Zero-flux Soret profile of oxygen vacancies around a hot filament

A temperature gradient can move vacancies even where their concentration is uniform. In a sealed solid this motion builds up a concentration gradient that opposes it. This guide derives the concentration profile at which the two balance, shows when a stationary state has this profile, and applies it to a hot filament. At each line marked PREDICT, stop and write down your answer before reading on.

1. PREMISES AND CONVENTIONS

The vacancies occupy a bounded, connected region V with a piecewise smooth boundary. The outward unit normal is n. The symbols are:

c = number of vacancies per volume
J = vacancy flux, in number per area and time
T = absolute temperature
D = diffusion coefficient of the vacancies
Q = heat of transport per vacancy
k = Boltzmann constant

The premises are:

(P1) T is positive, continuous and constant in time. Its gradient is continuous except across a finite number of smooth internal surfaces, where it may jump. Across these surfaces c and the normal component of J are continuous.

(P2) The flux has two parts, diffusion and thermal drift:

J = −D [∇c + (c Q/(kT²)) ∇T].   (1)

No electrical or mechanical force on the vacancies is included.

(P3) D is positive everywhere. It may vary with position and temperature.

(P4) Q is the same constant throughout V. It may have either sign.

(P5) Vacancies are neither created nor destroyed inside V, so that

∂c/∂t = −∇·J.   (2)

(P6) The boundary is sealed: J·n = 0 on it. Section 6 replaces this premise by open contacts.

PREDICT: Let c be uniform at some instant, and let Q be negative. Do the vacancies move towards the hot side or the cold side?

With ∇c = 0, equation (1) leaves

J = −(D c Q/(kT²)) ∇T.

The factor D c/(kT²) is positive. For negative Q the flux therefore points along ∇T, towards the hot side. For positive Q it points towards the cold side. This fixes the sign convention for Q.

2. TURN THE THERMAL TERM INTO A GRADIENT

We want to integrate (1) without choosing a shape for the filament. That is possible if the thermal term is the gradient of a function.

PREDICT: Which function of T has a gradient proportional to ∇T/T²?

The chain rule gives

∇(1/T) = −(1/T²) ∇T.

Since Q and k are constants, they can be taken inside the gradient:

(Q/(kT²)) ∇T = −∇(Q/(kT)).

Define the dimensionless function

g = Q/(kT).   (3)

The flux becomes

J = −D [∇c − c ∇g].   (4)

The minus sign inside the bracket comes from differentiating 1/T. Equation (4) holds in one, two or three dimensions, because the chain rule was applied to the full gradient.

3. ABSORB THE DRIFT INTO A NEW VARIABLE

Equation (4) still has two terms. A suitable factor combines them.

PREDICT: If c = w u, which choice of w removes the term that contains u without a derivative?

Insert c = w u into the bracket of (4):

∇c − c ∇g = w ∇u + u ∇w − w u ∇g
          = w ∇u + u (∇w − w ∇g).

The last bracket vanishes if ∇w = w ∇g. The function

w = exp(g) = exp[Q/(kT)]   (5)

satisfies this condition, and it is positive. Hence

u = c exp[−Q/(kT)],   J = −D w ∇u.   (6)

The entire flux is now driven by the gradient of u. Because c and T are continuous, u is continuous too, including across the internal surfaces allowed by (P1).

4. SET THE FLUX TO ZERO

PREDICT: If J = 0 everywhere, what must u look like? Does the answer depend on how D varies?

In (6), both D and w are positive. Setting J = 0 therefore gives ∇u = 0. In each part of V between internal surfaces, u is constant. Continuity across those surfaces makes the constants equal, and V is connected, so one constant A serves the whole region:

c = A exp[Q/(kT)].   (7)

Choose a reference temperature T0 that occurs in V. Equation (7) gives

c(T0) = A exp[Q/(kT0)].

Divide (7) by this relation. The constant A cancels:

c(T)/c(T0) = exp[(Q/k)(1/T − 1/T0)].   (8)

This is the zero-flux Soret profile. The notation c(T) is justified by (7): position enters through the local temperature alone. Two points at the same temperature have the same concentration, even if they lie on opposite sides of an irregular filament.

D has cancelled. A spatial variation of D does not alter (8) as long as D stays positive and the flux law keeps the form (1).

PREDICT: For negative Q, does c rise or fall towards a hot core?

Take the logarithm of (8) and differentiate with respect to T:

d ln c/dT = −Q/(kT²).   (9)

For negative Q the right side is positive, so c rises with temperature and the vacancies gather in the hot core. For positive Q it is negative, and the core is depleted. For Q = 0 the concentration is uniform. These directions agree with the initial flux found in section 1.

5. DOES A STATIONARY STATE HAVE ZERO FLUX?

Stationary means ∂c/∂t = 0. Equation (2) then gives ∇·J = 0. This is a weaker statement than J = 0, because a steady current can pass through a region without changing the concentration.

PREDICT: Which premise prevents such a current here?

The sealed boundary does, in combination with (6). To prove it, multiply the divergence of J by u and use the product rule:

u ∇·J = ∇·(u J) − J·∇u.

Integrate over V. The divergence theorem turns the first term on the right into a surface integral. At an internal surface, the contributions from its two sides cancel: u and the normal flux are continuous there, while the outward normals of the two sides are opposite. What remains is

∫ u ∇·J dV = ∮ u J·n dS − ∫ J·∇u dV.

The boundary integral vanishes by (P6). Insert J = −D w ∇u into the last integral:

∫ u ∇·J dV = ∫ D w |∇u|² dV.   (10)

In a stationary state the left side is zero. The integrand on the right cannot be negative, so it must vanish throughout V. Since D w is positive, ∇u = 0, and (6) gives J = 0. Every stationary state of the sealed region therefore has the profile (8).

PREDICT: What does (10) say about a state that has not yet become stationary?

Define

H = ½ ∫ w u² dV.

Since T is constant in time, w is too, and ∂c/∂t = w ∂u/∂t. Therefore

dH/dt = ∫ u w (∂u/∂t) dV
      = ∫ u (∂c/∂t) dV
      = −∫ u ∇·J dV
      = −∫ D w |∇u|² dV.

H decreases as long as ∇u differs from zero in some part of V. The flux thus evens out u. It does not even out c, unless w is uniform.

6. WHAT CHANGES WITH OPEN CONTACTS?

Now replace the sealed boundary by contacts that hold the concentration at prescribed values. Consider a slab from x = 0 to x = L in which all quantities depend on x alone. In a stationary state J is independent of x, and (6) reads

du/dx = −J/(D w).

Integrate across the slab:

J = [u(0) − u(L)] / ∫₀ᴸ dx/(D w).   (11)

The denominator is positive. The stationary flux is zero if u has the same value at both contacts, and nonzero otherwise.

PREDICT: Both contacts hold the same concentration c₁, but their temperatures differ. Is the flux zero?

For Q ≠ 0 it is not. The contact values are u(0) = c₁ exp[−g(0)] and u(L) = c₁ exp[−g(L)], and they differ because g differs. A special case makes this explicit. Let D be constant, and let 1/T be linear in x, so that dg/dx = G is constant. Then

∫₀ᴸ exp(−g) dx = {exp[−g(0)] − exp[−g(L)]}/G,

and (11) gives

J = D c₁ G.   (12)

Equation (4) gives the same result directly: a uniform concentration c₁ produces the constant flux D c₁ G. This state is stationary, yet it does not have the profile (8).

The independence from geometry therefore belongs to the zero-flux condition. A sealed boundary ensures that condition. Contacts also ensure it if u has one common value u₁ on all of them and the rest of the boundary is sealed. To see this, replace the multiplier u in section 5 by u − u₁. The boundary integral then vanishes on the contacts because u = u₁, and on the sealed part because J·n = 0. The remaining steps are unchanged.

7. WHERE WAS CONSTANT Q USED?

PREDICT: If Q depends on temperature, does the geometry enter the zero-flux profile?

Let Q(T) be a continuous function of temperature. Setting J = 0 in (1) gives

∇ ln c = −[Q(T)/(kT²)] ∇T.

The right side is still the gradient of a function of T. Integration along a path from a point at T0 to a point at T gives

ln[c(T)/c(T0)] = −∫ Q(T′)/(kT′²) dT′, taken from T0 to T.   (13)

The path enters through its end temperatures alone, so the geometry still drops out. The form of the profile does change. For Q(T) = Q₀ + βT, with constants Q₀ and β, the integral gives

c(T)/c(T0) = (T/T0)^(−β/k) exp[(Q₀/k)(1/T − 1/T0)].

Setting β = 0 recovers (8). Constant Q was thus needed for the single exponential, and not for the independence from geometry.

8. FIX THE ABSOLUTE CONCENTRATION

Equation (8) determines ratios. A sealed region also conserves its total number of vacancies, and this fixes c(T0).

PREDICT: Does the geometry enter at this point?

Let c̄ be the mean concentration, equal to the total number divided by the volume |V|. Integrate (8) over the region:

c̄ |V| = c(T0) ∫ exp[(Q/k)(1/T − 1/T0)] dV.

Define M as the volume average of the exponential:

M = (1/|V|) ∫ exp[(Q/k)(1/T − 1/T0)] dV.

Then

c(T0) = c̄/M.   (14)

The geometry does enter M, because M depends on how much volume lies at each temperature. It sets the common scale of the concentrations and leaves their ratios unchanged.

9. NUMERICAL ILLUSTRATION: A HOT FILAMENT IN A MODEL TaOx FILM

Consider a sealed cylinder of a model TaOx film. A filament of radius a = 5 nm runs along its axis at the uniform temperature Th = 1000 K. The outer surface, at radius b = 50 nm, is held at T0 = 300 K. Temperature does not vary along the axis. The mean vacancy concentration is c̄ = 10¹⁹ cm⁻³.

The heat of transport is an assumed parameter, Q = −0.1 eV per vacancy, in both the filament and the surrounding shell. The flux law (1) is applied in both. The numbers below are results of this model.

Step A. Find the temperature in the shell.

Let the shell have a constant thermal conductivity κ and no heat source. In the steady state, the same heating power per length, P, crosses every cylinder of radius r:

P = −2πr κ dT/dr.

Hence r dT/dr is constant, and T is linear in ln r. The two boundary temperatures fix the line:

T(r) = Th − (Th − T0) ln(r/a)/ln(b/a),   a ≤ r ≤ b.

Introduce x = r/b, ρ = a/b and θ = T/T0. The same profile reads

θ(x) = 1 + (Th/T0 − 1) ln x/ln ρ,   ρ ≤ x ≤ 1.

At x = ρ this gives θ = Th/T0, and at x = 1 it gives θ = 1. The temperature gradient jumps at the filament surface, as (P1) allows.

Step B. Compare the core with the outer surface.

PREDICT: With negative Q, is the core-to-surface ratio above or below one?

Define q = Q/(kT0), which is −3.87 here. Equation (8) gives

S = c(Th)/c(T0) = exp[q (T0/Th − 1)] = 15.0.

Both q and the bracket are negative, so the exponent is positive and the ratio is above one. The radii a and b have not been used in this step.

Step C. Count the vacancies.

The core occupies the fraction ρ² of the cross-section. A ring in the shell occupies the fraction 2x dx. The average in section 8 becomes

M = ρ² S + 2 ∫ x exp[q (1/θ(x) − 1)] dx, taken from ρ to 1.

Numerical integration gives M = 3.80. Equation (14) then yields

c(T0) = c̄/M = 2.63 × 10¹⁸ cm⁻³ at the outer surface,
c(Th) = S c̄/M = 3.95 × 10¹⁹ cm⁻³ in the core.

Step D. Read the profile between the two ends.

PREDICT: Does the concentration fall steadily from the core to the outer surface?

It does. T falls with r in the shell, and by (9) c falls with T for negative Q. Two intermediate radii complete the profile:

r = 5 nm: T = 1000 K, c = 3.95 × 10¹⁹ cm⁻³
r = 10 nm: T = 789 K, c = 2.89 × 10¹⁹ cm⁻³
r = 20 nm: T = 579 K, c = 1.69 × 10¹⁹ cm⁻³
r = 50 nm: T = 300 K, c = 2.63 × 10¹⁸ cm⁻³

The core occupies 1 percent of the cross-section and holds 3.95 percent of the vacancies. Its concentration is 3.95 times the mean.

PREDICT: What happens to the core-to-surface ratio if Q keeps its magnitude but becomes positive?

The exponent in (8) changes sign, so the ratio becomes 1/S = 0.0667. The same hot filament then repels the vacancies that it gathered for negative Q.

The plot below shows c/c̄ against the distance r from the axis for both signs of Q, with the magnitude 0.1 eV and the same temperatures, radii and mean concentration. In both cases c is uniform inside the filament. Through the shell it falls outward for negative Q, from 3.95 to 0.263 times the mean, and rises outward for positive Q.

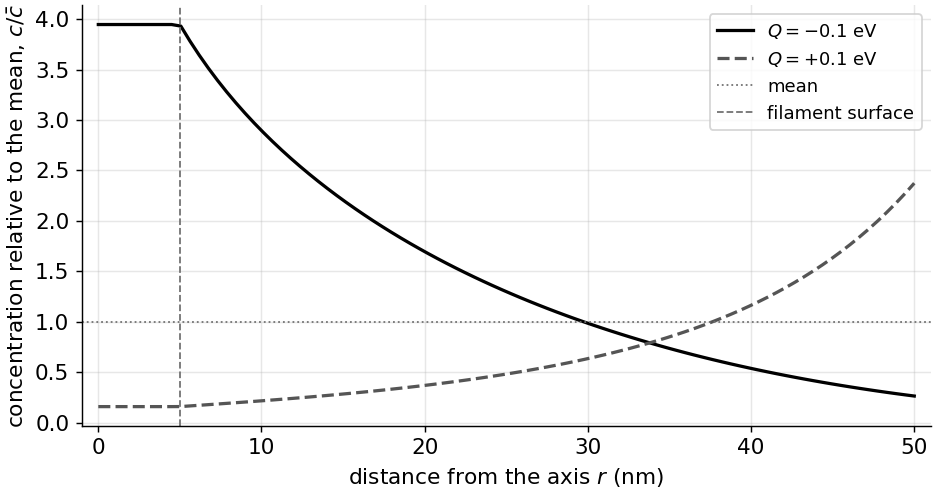

